# Equal densities in the Hall-density bound: MoSi$_2$

## 1. Model and conventions

- $e>0$ is the elementary charge. Electrons: density $n_e$, mobility $u_e>0$. Holes: density $p$, mobility $u_h>0$.
- Field $\mathbf B=B\hat z$ along the tetragonal $c$ axis, current along $x$ in the basal plane.
- Premises: one electron group and one hole group, each with a scalar in-plane mobility independent of $B$.
- Hall coefficient: $R_H=\lim_{B\to0}E_y/(j_xB)$ at $j_y=0$. Holes alone give $R_H>0$.
- Apparent density: $n_H=1/(e|R_H|)$.

The assumption under study is **$n_e=p$**.

## 2. Where the assumption enters

Steady drift obeys

$$\mathbf v_h=u_h(\mathbf E+\mathbf v_h\times\mathbf B),\qquad \mathbf v_e=-u_e(\mathbf E+\mathbf v_e\times\mathbf B).$$

Insert the zero-field velocities on the right. To first order in $B$,

$$\mathbf v_h=u_h\mathbf E+u_h^2\,\mathbf E\times\mathbf B,\qquad \mathbf v_e=-u_e\mathbf E+u_e^2\,\mathbf E\times\mathbf B.$$

The current $\mathbf j=e(p\mathbf v_h-n_e\mathbf v_e)$ is then

$$\mathbf j=e(pu_h+n_eu_e)\,\mathbf E+e(pu_h^2-n_eu_e^2)\,\mathbf E\times\mathbf B.$$

Since $(\mathbf E\times\mathbf B)_y=-E_xB$, the condition $j_y=0$ gives

$$E_y=\frac{pu_h^2-n_eu_e^2}{pu_h+n_eu_e}\,B\,E_x .$$

To lowest order $j_x=e(pu_h+n_eu_e)E_x$, so

$$R_H=\frac{pu_h^2-n_eu_e^2}{e\,(pu_h+n_eu_e)^2}.\tag{1}$$

No relation between $n_e$ and $p$ has been used so far. Now set $n_e=p=n$. The numerator becomes $n(u_h-u_e)(u_h+u_e)$ and the denominator $e\,n^2(u_h+u_e)^2$, so one factor $n(u_h+u_e)$ cancels:

$$R_H=\frac{r}{en},\qquad r=\frac{u_h-u_e}{u_h+u_e},\qquad n_H=\frac{n}{|r|}.\tag{2}$$

Both mobilities are positive, so $|r|<1$ and $n_H>n$. As $u_h\to u_e$, $r\to0$ and $n_H$ diverges. Equal densities are thus used in both the numerator and the denominator of (1).

## 3. Dropping it

Let $n$ now denote the mean density, and $\delta$ the relative imbalance:

$$n=\frac{n_e+p}{2},\qquad p=n(1+\delta),\qquad n_e=n(1-\delta),\qquad |\delta|<1.$$

With $U=u_h+u_e$, the mobilities are $u_h=U(1+r)/2$ and $u_e=U(1-r)/2$. The two combinations in (1) become

$$pu_h+n_eu_e=nU(1+\delta r),$$

$$pu_h^2-n_eu_e^2=nU^2\left[r+\tfrac{\delta}{2}(1+r^2)\right].$$

Hence

$$enR_H=\frac{r+\frac{\delta}{2}(1+r^2)}{(1+\delta r)^2}.\tag{3}$$

Expand at fixed $r$, using $(1+\delta r)^{-2}=1-2\delta r+O(\delta^2)$:

$$enR_H=r+\frac{\delta}{2}(1-3r^2)+O(\delta^2).\tag{4}$$

For $r\neq0$ the apparent density is

$$n_H=\frac{n}{|r|}\left[1-\delta\,\frac{1-3r^2}{2r}+O(\delta^2)\right].\tag{5}$$

**Condition.** The reciprocal of (3) contains $\left[1+\delta(1+r^2)/(2r)\right]^{-1}$. Its geometric series converges for $|\delta|(1+r^2)<2|r|$. The expansion (5) therefore needs a mobility contrast that is large enough for the given imbalance.

**Sign.** The correction in (5) vanishes at $r^2=1/3$, that is, at a mobility ratio of $2+\sqrt3$ or its inverse. For $\delta>0$ and $r>0$ it lowers $n_H$ below that ratio and raises $n_H$ above it.

**Check.** For $r\to1$ the holes carry all the current. Equation (5) gives $n_H\to n(1+\delta)=p$, as it must.

## 4. What happens to the divergence and the bound

**Divergence.** At equal mobilities (3) gives $enR_H=\delta/2$, so

$$n_H=\frac{2n}{|\delta|}\qquad(u_h=u_e).$$

This is finite for $\delta\ne0$. The divergence moves to the zero of the numerator in (1):

$$\frac{u_h}{u_e}=\sqrt{\frac{n_e}{p}}=\sqrt{\frac{1-\delta}{1+\delta}}.$$

**Bound.** Take $R_H>0$. Then

$$(pu_h+n_eu_e)^2-p\,(pu_h^2-n_eu_e^2)=n_eu_e\left[2pu_h+(n_e+p)u_e\right]>0,$$

so $n_H>p$. Exchanging the carriers gives $n_H>n_e$ for $R_H<0$. Together,

$$n_H>\min(n_e,p)=n(1-|\delta|).\tag{6}$$

The bound is sharp: $n_H\to p$ as $u_e\to0$, and $n_H\to n_e$ as $u_h\to0$. Its correction is $-|\delta|n$, with no higher orders.

## 5. Size in MoSi$_2$

**From composition to imbalance.** Let fixed charges leave $x=(p-n_e)V_f$ excess holes per formula unit. The body-centred C11$_b$ cell holds two formula units, so

$$V_f=\frac{a^2c}{2},\qquad \delta=\frac{x}{2nV_f}.$$

Compiled lattice constants (Pavlosiuk, 2022): $a$ = 3.20519 Å, $c$ = 7.84461 Å. They give $V_f$ = 40.3 Å$^3$.

The transport parameters are assumed:

- mean density $n$ = 10²¹ cm$^{-3}$;
- excess $x$ = 0.001 holes per formula unit;
- mobility ratios $u_h/u_e$ = 1.2, 2 and 8.

The results below belong to this model. The imbalance is $\delta$ = 0.0124. The comparison keeps $n$ and $r$ fixed. All three ratios satisfy the convergence condition of Section 3.

| $u_h/u_e$ | $n/\lvert r\rvert$ (cm$^{-3}$) | change of $n_H$, first order (%) | change of $n_H$, from (3) (%) |
|---|---|---|---|
| 1.2 | 1.10 × 10²² | −6.66 | −6.23 |
| 2 | 3.00 × 10²¹ | −1.24 | −1.21 |
| 8 | 1.29 × 10²¹ | 0.650 | 0.651 |

**Reading the table.**

- At the ratio 1.2 the factor multiplying $\delta$ in (5) has magnitude 5.36. Near-equal mobilities amplify the imbalance.
- At the ratio 8 the change is positive, because $r^2>1/3$.
- The lower bound (6) is 9.876 × 10²⁰ cm$^{-3}$. It drops by 1.24% from $n$, whatever the mobilities.
- At equal mobilities $n_H$ = 1.61 × 10²³ cm$^{-3}$ replaces the divergence, which moves to $u_h/u_e$ = 0.9877.

**Required compensation.** Demand that the first-order change in (5) stay below 1% in magnitude. For $r^2\neq1/3$ this requires

$$|x|<2nV_f\,\frac{2|r|}{|1-3r^2|}\times\frac{1}{100}.$$

At the ratio 1.2 the limit is $|x|$ = 1.50 × 10⁻⁴ per formula unit.

**Result.** Unequal densities lower the bound by the fraction $|\delta|$, but change the apparent density itself by $-\delta(1-3r^2)/(2r)$ to first order. The coefficient of $\delta$ in this first-order term grows in magnitude as $1/(2|r|)$ for $r\to0$.

The expansion of the apparent density to first order in $\delta$, equation (5), is plotted against the full result from (3) as the change of $n_H$ with mobility ratio, at fixed $n$ = 10²¹ cm$^{-3}$ and $x$ = 0.001 holes per formula unit. Towards equal mobilities the reduction grows steeply and the first-order form overstates it. Near $u_h/u_e=2+\sqrt3$ both curves change sign, and above it they almost coincide.

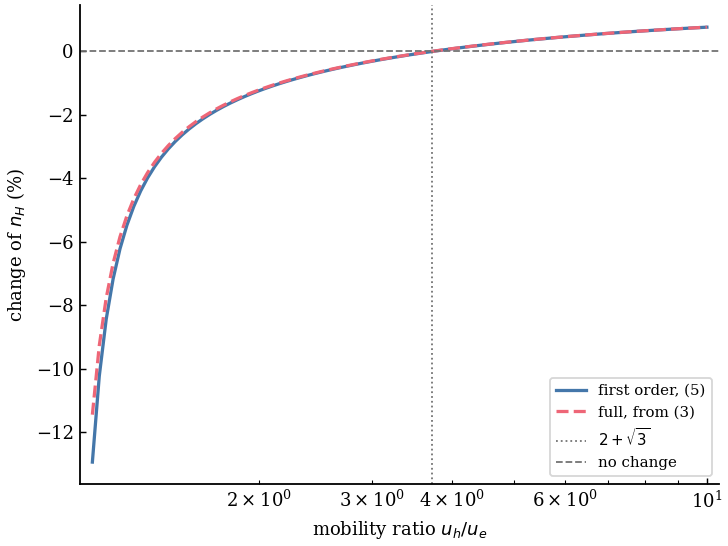

